# Edge-limited mean free path in a carbon ribbon: the assumption of a sharp Fermi level

## 1. Premises and notation

A model ribbon has width $W$ and length $L$. The coordinate $x$ runs along it and $y$ across it.

1. **Bands.** Electrons have energy $E=\hbar v\sqrt{k_x^2+k_y^2}$, measured from the Dirac point, with constant $v$. Confinement restricts $|k_y|$ to values $k_1<k_2<\dots$, all positive. Subband $n$ has edge energy $E_n=\hbar vk_n$ and degeneracy $g$. Valence subbands are not part of the model.
2. **Rays.** Between the two edges an electron moves on a straight line at its group velocity.
3. **Edges.** Each encounter with an edge reverses $k_y$. With probability $P$ it also reverses $k_x$, which is backscattering. Encounters are independent, elastic and keep the subband index. $P$ is independent of energy, with $0<P\le 1/2$. There is no other scattering.
4. **No interference.** Successive encounters are combined by adding probabilities.
5. **Long ribbon, small bias.** The conductance is taken in linear response and at leading order in $1/L$.
6. **Sharp Fermi level.** The occupation is a step at the Fermi energy $E_F$, that is, the temperature is zero.

Premise 6 is the one examined here. Premises 1 to 5 are kept throughout.

At temperature $T$ write $\tau=k_BT$. The occupation is $f(E)=1/[1+e^{(E-\mu)/\tau}]$, and $E_F$ is the value of the chemical potential $\mu$ at $T=0$. Unless stated otherwise, $\mu$ is held at $E_F$ while the temperature changes.

Two abbreviations are used:

$$
\delta_n=E_F-E_n,\qquad
Q_n(E)=\begin{cases}\sqrt{E^2-E_n^2}, & E>E_n,\\ 0, & E\le E_n.\end{cases}
$$

Above the subband edge, $Q_n(E)=\hbar v|k_x|$. Without an argument, $Q_n$ means $Q_n(E_F)$. A subband is called occupied if $\delta_n>0$.

## 2. Mean free path at one energy

The group velocity is parallel to the wave vector, so $|v_x/v_y|=|k_x|/k_n=Q_n(E)/E_n$. One crossing of the ribbon takes the time $W/|v_y|$. The advance along the ribbon between two encounters is therefore

$$
\ell_n(E)=W\,\frac{Q_n(E)}{E_n}. \tag{1}
$$

After one backscattering event, the next occurs at the $j$-th encounter with probability $P(1-P)^{j-1}$. Define the mean free path as the mean distance along $x$ between two such events:

$$
\lambda_n(E)=\ell_n(E)\sum_{j=1}^{\infty}jP(1-P)^{j-1}=\frac{W}{P}\,\frac{Q_n(E)}{E_n}. \tag{2}
$$

At $E=E_F$, for an occupied subband, this is

$$
\boxed{\lambda_n(E_F)=\frac{W}{P}\sqrt{\left(\frac{E_F}{E_n}\right)^2-1}} \tag{3}
$$

As $\delta_n\to0$ it vanishes like $(W/P)\sqrt{2\delta_n/E_n}$. The ray then runs straight across the ribbon and makes no progress between encounters.

Equations (1) and (2) describe one electron of given energy and contain no occupation. Premise 6 has so far served to pick the energy $E_F$ in (3). To drop it, the average over energy must be fixed, and the conductance fixes it.

## 3. Where the assumption enters

### Transmission

Take two scatterers with transmission probabilities $\mathcal T_1$ and $\mathcal T_2$. By premise 4, the repeated reflections between them form a geometric series:

$$
\mathcal T=\frac{\mathcal T_1\mathcal T_2}{1-(1-\mathcal T_1)(1-\mathcal T_2)}
\quad\Longrightarrow\quad
\frac{1-\mathcal T}{\mathcal T}=\frac{1-\mathcal T_1}{\mathcal T_1}+\frac{1-\mathcal T_2}{\mathcal T_2}.
$$

The ratio $(1-\mathcal T)/\mathcal T$ is thus additive. Each edge encounter contributes $P/(1-P)$. A ribbon of length $L$ holds $N$ encounter points, with $|N-L/\ell_n|\le1$, so

$$
\mathcal T_n(E)=\frac{1}{1+NP/(1-P)},\qquad
\lim_{L\to\infty}L\,\mathcal T_n(E)=(1-P)\,\lambda_n(E). \tag{4}
$$

Below the subband edge there is no propagating state, and both $\mathcal T_n$ and $\lambda_n$ are zero.

### Conductance

For elastic transport in linear response, the Landauer formula gives the conductance of subband $n$:

$$
G_n=\frac{ge^2}{h}\int\mathcal T_n(E)\left(-\frac{\partial f}{\partial E}\right)dE .
$$

From $N\ge L/\ell_n-1$ and $P\le1/2$ follows $L\mathcal T_n\le(1-P)\lambda_n$ at every length. By dominated convergence the limit (4) may then be taken under the integral. At leading order in $1/L$,

$$
G_n=\frac{ge^2}{h}\,\frac{(1-P)\,\bar\lambda_n}{L},\qquad
\bar\lambda_n=\int\lambda_n(E)\left(-\frac{\partial f}{\partial E}\right)dE. \tag{5}
$$

The length $\bar\lambda_n$ is the mean free path that sets the conductance. By this convention the weight is normalised over all energies, and those below $E_n$ count with $\lambda_n=0$.

**Premise 6 enters at this step.** It replaces $-\partial f/\partial E$ by a delta function at $E_F$, which turns $\bar\lambda_n$ into (3). At finite temperature the weight is a peak of nonzero width. With $z=(E-\mu)/\tau$,

$$
-\frac{\partial f}{\partial E}\,dE=K(z)\,dz,\qquad K(z)=\frac{1}{4\cosh^2(z/2)}. \tag{6}
$$

Insert (2) in (5) and integrate by parts. The boundary terms vanish, because $Q_n$ is zero at $E_n$ and $f$ decays exponentially at large $E$. With $Q=Q_n(E)$ as the variable,

$$
\bar\lambda_n=\frac{W}{PE_n}\int_0^\infty f\!\left(\sqrt{E_n^2+Q^2}\right)dQ. \tag{7}
$$

Equation (7) holds at any temperature under premises 1 to 5. For an occupied subband, define the relative correction to (3) as

$$
\varepsilon_n=\frac{\bar\lambda_n}{\lambda_n(E_F)}-1 .
$$

The factors $W/P$ and $1-P$ cancel in this ratio. So $\varepsilon_n$ is independent of $P$, and it is also the relative change of $G_n$.

## 4. The first correction

Let $\delta_n>0$ be fixed and $\tau\to0$. Expand $\lambda_n(E_F+\tau z)$ in powers of $\tau z$ and average with $K$; this is the Sommerfeld expansion. Since $K$ is even, its odd moments vanish. The even ones needed are

$$
\int K\,dz=1,\qquad \int z^2K\,dz=\frac{\pi^2}{3},\qquad \int z^4K\,dz=\frac{7\pi^4}{15},
$$

each taken over the whole real line. Hence

$$
\bar\lambda_n=\lambda_n(E_F)+\frac{\pi^2}{6}\tau^2\lambda_n''(E_F)+\frac{7\pi^4}{360}\tau^4\lambda_n^{(4)}(E_F)+O(\tau^6). \tag{8}
$$

To justify the remainder, split the integral at $|E-E_F|=\delta_n/2$. Inside, $\lambda_n$ is smooth, and Taylor's theorem bounds the error by a constant times $\tau^6$. Outside, $K(z)\le e^{-|z|}$, while $\lambda_n$ and its Taylor polynomial grow no faster than a power of $E$. That part carries a factor $e^{-\delta_n/2\tau}$ and falls faster than any power of $\tau$.

By (2), the derivatives of $\lambda_n$ are those of $Q_n(E)$ times a constant. At $E_F$,

$$
Q_n'=\frac{E_F}{Q_n},\qquad
Q_n''=-\frac{E_n^2}{Q_n^3},\qquad
Q_n'''=\frac{3E_n^2E_F}{Q_n^5},\qquad
Q_n^{(4)}=-\frac{3E_n^2(4E_F^2+E_n^2)}{Q_n^7}.
$$

Dividing (8) by $\lambda_n(E_F)$ gives $\varepsilon_n=c_2+c_4+O(\tau^6)$. The first correction is

$$
\boxed{c_2=-\frac{\pi^2}{6}\,\frac{(k_BT)^2E_n^2}{(E_F^2-E_n^2)^2}
=-\frac{\pi^2}{24}\left(\frac{k_BT}{\delta_n}\right)^2\left(\frac{2E_n}{E_F+E_n}\right)^2} \tag{9}
$$

and the next term is

$$
c_4=-\frac{7\pi^4}{120}\,\frac{\tau^4E_n^2(4E_F^2+E_n^2)}{Q_n^8}. \tag{10}
$$

Three consequences follow from (9).

- **Sign.** The correction is negative. Above its edge $\lambda_n(E)$ is concave, so under a symmetric weight the loss below $E_F$ exceeds the gain above it.
- **Small parameter.** The temperature is compared with $\delta_n$, the distance from the subband edge. The condition $k_BT\ll E_F$ does not suffice, since $c_2$ diverges as $\delta_n\to0$ at fixed $T$.
- **Dependence on the subband.** At fixed $E_F$, the factor $E_n^2/Q_n^4$ increases with $E_n$. Among the occupied subbands, the highest has the largest $|c_2|$.

The ratio of (10) to (9) sets the temperature range of the expansion:

$$
\frac{c_4}{c_2}=\left(\frac{T}{T^*}\right)^2,\qquad
k_BT^*=\frac{Q_n^2}{\pi\sqrt{\tfrac{7}{20}\,(4E_F^2+E_n^2)}}. \tag{11}
$$

The first correction dominates the second for $T\ll T^*$. Close to the edge, $k_BT^*\to4\delta_n/(\pi\sqrt7)$, so this range shrinks to zero as the subband is brought to its opening.

## 5. Close to the subband edge

A form that needs no expansion in $\tau/\delta_n$ follows by measuring energy from the edge. Put $u=(E-E_n)/\tau$ and $\eta=\delta_n/\tau$, where $\eta$ may have either sign. For $u>0$,

$$
Q_n(E)=\sqrt{2E_n\tau u}\;\sqrt{1+\frac{\tau u}{2E_n}} .
$$

Define the Fermi–Dirac integrals with the normalisation

$$
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{u^j\,du}{1+e^{u-\eta}} .
$$

For $s>0$, one integration by parts gives

$$
\int_0^\infty u^sK(u-\eta)\,du=\Gamma(s+1)\,\mathcal F_{s-1}(\eta). \tag{12}
$$

The second square root in $Q_n(E)$ lies between $1$ and $1+\tau u/4E_n$. Insert these two bounds in (5), and use (12) with $s=1/2$ and $s=3/2$:

$$
\lambda_n^{<}\le\bar\lambda_n\le\lambda_n^{<}\left[1+\frac{3\tau}{8E_n}\,\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)}\right],
\qquad
\lambda_n^{<}=\frac{W}{P}\sqrt{\frac{\pi\tau}{2E_n}}\;\mathcal F_{-1/2}(\eta). \tag{13}
$$

At fixed $\eta$, the relative width of this bracket is proportional to $\tau/E_n$.

**At the opening.** For $E_F=E_n$, equation (3) gives zero. The lower bound in (13) contains instead $\mathcal F_{-1/2}(0)=(1-\sqrt2)\,\zeta(1/2)$, which equals 0.605; here $\zeta$ is the Riemann zeta function. So $\bar\lambda_n$ is positive at the opening, and its leading term is proportional to $\sqrt T$. The vanishing of the mean free path at the opening is a consequence of premise 6.

**Below the opening.** For $\eta\to-\infty$, both integrals in (13) tend to $e^{\eta}$. An unoccupied subband thus has a thermally activated $\bar\lambda_n$, with activation energy $E_n-E_F$.

**At high temperature.** The inequality $Q_n(E)\ge E-E_n$, together with (12) for $s=1$, gives

$$
\bar\lambda_n\ge\frac{W}{P}\,\frac{\tau}{E_n}\ln\left(1+e^{\eta}\right).
$$

The right side grows without bound as $\tau$ increases. The correction $\varepsilon_n$, which starts out negative by (9), therefore passes through a minimum and changes sign within the model.

## 6. Fixed electron density in place of fixed chemical potential

If the number of electrons is held fixed, $\mu$ shifts at order $\tau^2$. This is the order of (9), so the first correction depends on which quantity is held fixed.

The number of electrons per unit length in subband $n$ is

$$
\nu_n=\frac{g}{\pi}\int_0^\infty f\,dk_x=\frac{g}{\pi\hbar v}\int_0^\infty f\!\left(\sqrt{E_n^2+Q^2}\right)dQ .
$$

This is the integral in (7). At any temperature and any $\mu$, therefore,

$$
\bar\lambda_n=\frac{\pi W}{gPk_n}\,\nu_n. \tag{14}
$$

The relative change of the mean free path equals the relative change of the subband's population. At fixed $\sum_m\nu_m$, the correction measures a transfer of electrons between subbands.

Write $\mu=E_F+\mu_1$, and let $E_F$ coincide with no subband edge. Unoccupied subbands are then exponentially depleted as $\tau\to0$ and do not contribute at order $\tau^2$. For each occupied subband $m$, the expansion (8) about the shifted $\mu$ gives

$$
\frac{\pi\hbar v}{g}\,\nu_m=Q_m+\frac{E_F}{Q_m}\,\mu_1-\frac{\pi^2}{6}\,\tau^2\frac{E_m^2}{Q_m^3}+O(\tau^4).
$$

Fixed density requires the last two explicit terms to cancel in the sum over $m$. With sums running over the occupied subbands,

$$
\mu_1=\frac{\pi^2}{6}\,\frac{\tau^2}{E_F}\,\bar a,\qquad
a_m=\frac{E_m^2}{Q_m^2},\qquad
\bar a=\frac{\sum_m a_m/Q_m}{\sum_m 1/Q_m}.
$$

The shift is positive and adds $E_F\mu_1/Q_n^2$ to $\varepsilon_n$. Since (9) reads $c_2=-(\pi^2/6)\,\tau^2a_n/Q_n^2$, the first correction at fixed density is

$$
\tilde c_2=c_2\left(1-\frac{\bar a}{a_n}\right). \tag{15}
$$

The quantity $\bar a$ is a weighted mean of the $a_m$, and $a_m$ increases with $m$. For the highest occupied subband, $0<\bar a/a_n\le1$. The shift of $\mu$ thus reduces the size of the first correction without reversing its sign. With a single occupied subband it cancels the first correction altogether.

## 7. Size for the highest occupied subband of a 30 nm ribbon

### Parameters

The width is $W$ = 30 nm. The following are assumed parameters of the model, and all numbers below are the model's:

- velocity $v$ = 1.0 × 10⁶ m/s;
- Fermi energy $E_F$ = 0.2 eV;
- backscattering probability $P$ = 0.2;
- quantisation rule $k_n=(n-\tfrac12)\,\pi/W$.

The subband edges are spaced by $\pi\hbar v/W$ = 68.9 meV. The Fermi energy lies between $E_3$ = 172.3 meV and $E_4$ = 241.2 meV. The highest occupied subband is therefore $n=3$, with $\delta_3$ = 27.7 meV and $Q_3$ = 101.5 meV.

By (1), the advance per crossing is $\ell_3$ = 17.7 nm. By (3), the mean free path with a sharp Fermi level is $\lambda_3(E_F)$ = 88.4 nm. By (11), $T^*$ = 148 K.

### Fixed chemical potential

The columns $c_2$ and $c_4$ come from (9) and (10). The columns $\varepsilon_3$ and $\bar\lambda_3$ come from numerical integration of (7).

| $T$ (K) | $k_BT/\delta_3$ | $c_2$ (%) | $c_4$ (%) | $\varepsilon_3$ (%) | $\bar\lambda_3$ (nm) |
|---|---|---|---|---|---|
| 20 | 0.062 | −0.137 | −0.0025 | −0.139 | 88.2 |
| 50 | 0.16 | −0.854 | −0.098 | −0.992 | 87.5 |
| 100 | 0.31 | −3.41 | −1.56 | −4.01 | 84.8 |
| 150 | 0.47 | −7.68 | −7.92 | −6.46 | 82.7 |
| 200 | 0.62 | −13.7 | −25.0 | −7.29 | 81.9 |
| 300 | 0.93 | −30.7 | −127 | −5.53 | 83.5 |
| 400 | 1.25 | −54.6 | −401 | −1.38 | 87.1 |

At 20 K the first correction accounts for nearly all of the change: $\varepsilon_3/c_2$ = 1.02. Among the tabulated temperatures, $|\varepsilon_3|$ is largest at 200 K. It then decreases, in line with the minimum derived in Section 5.

The minimum is shallow: plotted against temperature at fixed $\mu=E_F$ = 0.2 eV and $W$ = 30 nm, the full correction $\varepsilon_3$ levels off near −7.3 % around 200 K and then turns upward. The first correction $c_2$ follows it at low temperature but keeps falling as $T^2$, and the two curves move far apart above $T^*$ = 148 K.

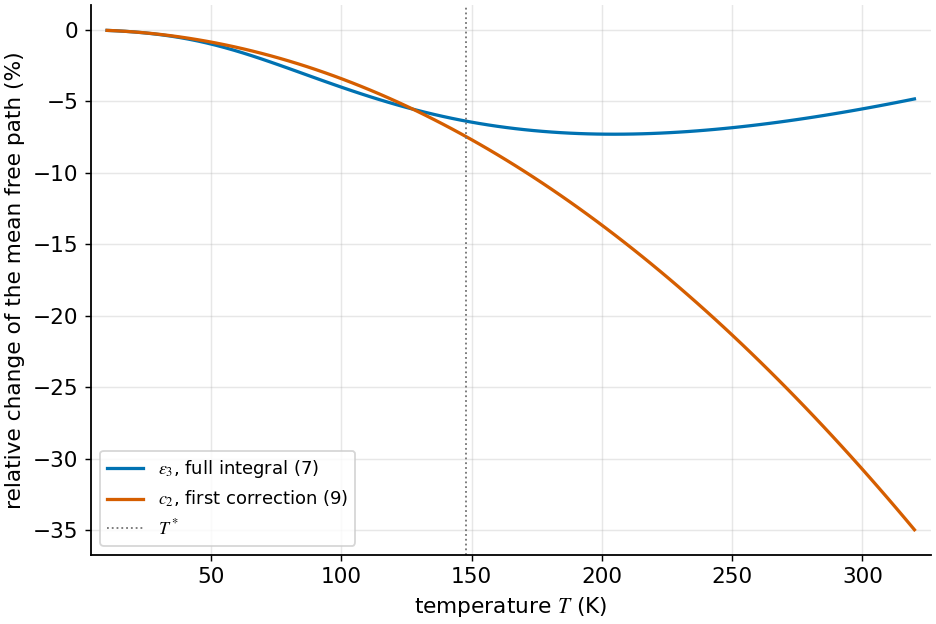

At 300 K the temperature is above $T^*$, so $|c_4|$ exceeds $|c_2|$. The first correction overstates the change by a factor of 5.6. The share of the weight $K$ that lies below the subband edge is $1/(1+e^{\eta})$, here 25.5 %. There $\lambda_3$ is zero, a cut-off that the Taylor series about $E_F$ does not represent.

The bracket (13) remains valid at this temperature. With $\eta$ = 1.07, it confines $\bar\lambda_3$ between 77.1 nm and 83.8 nm. Both bounds lie below $\lambda_3(E_F)$, so the bracket by itself fixes the sign of the correction.

### Neighbouring subbands at 300 K

With $\mu=E_F$, equations (3) and (7) give:

| $n$ | $E_n$ (meV) | $\lambda_n(E_F)$ (nm) | $\bar\lambda_n$ (nm) | $\varepsilon_n$ (%) |
|---|---|---|---|---|
| 1 | 34.5 | 857.5 | 856.5 | −0.11 |
| 2 | 103.4 | 248.4 | 244.1 | −1.7 |
| 3 | 172.3 | 88.4 | 83.5 | −5.5 |
| 4 | 241.2 | 0 | 11.4 | undefined |

Of the three occupied subbands, the highest has the largest relative change. Subband 4, closed under premise 6, gains more length than subband 3 loses. By (5), the two together conduct more at 300 K than at zero temperature, although subband 3 conducts less.

If the Fermi energy is lowered to $E_3$, equation (3) gives zero. At 300 K, equation (7) gives instead $\bar\lambda_3$ = 47.0 nm, inside the bracket from 44.0 nm to 47.2 nm set by (13).

### Fixed density

Return to $E_F$ = 0.2 eV. The three occupied subbands give $\bar a$ = 1.48, against $a_3$ = 2.88. The factor in (15) is $1-\bar a/a_3$ = 0.487, so the first correction is about halved. At 20 K it is $\tilde c_2$ = −0.0666 %.

At 300 K the density condition is solved numerically, with the integrals of Section 6 summed over the lowest eight subbands. At $\mu=E_F$ the higher subbands would gain more electrons than the lower three lose. The chemical potential must therefore fall, and it does so by 2.5 meV, opposite in sign to the low-temperature shift $\mu_1$. Equation (7) then gives $\bar\lambda_3$ = 80.0 nm.

Under premises 1 to 5, dropping the sharp Fermi level thus shortens the mean free path of the highest occupied subband at 300 K from 88.4 nm by 5.5 % at fixed chemical potential, and by 9.5 % at fixed electron density.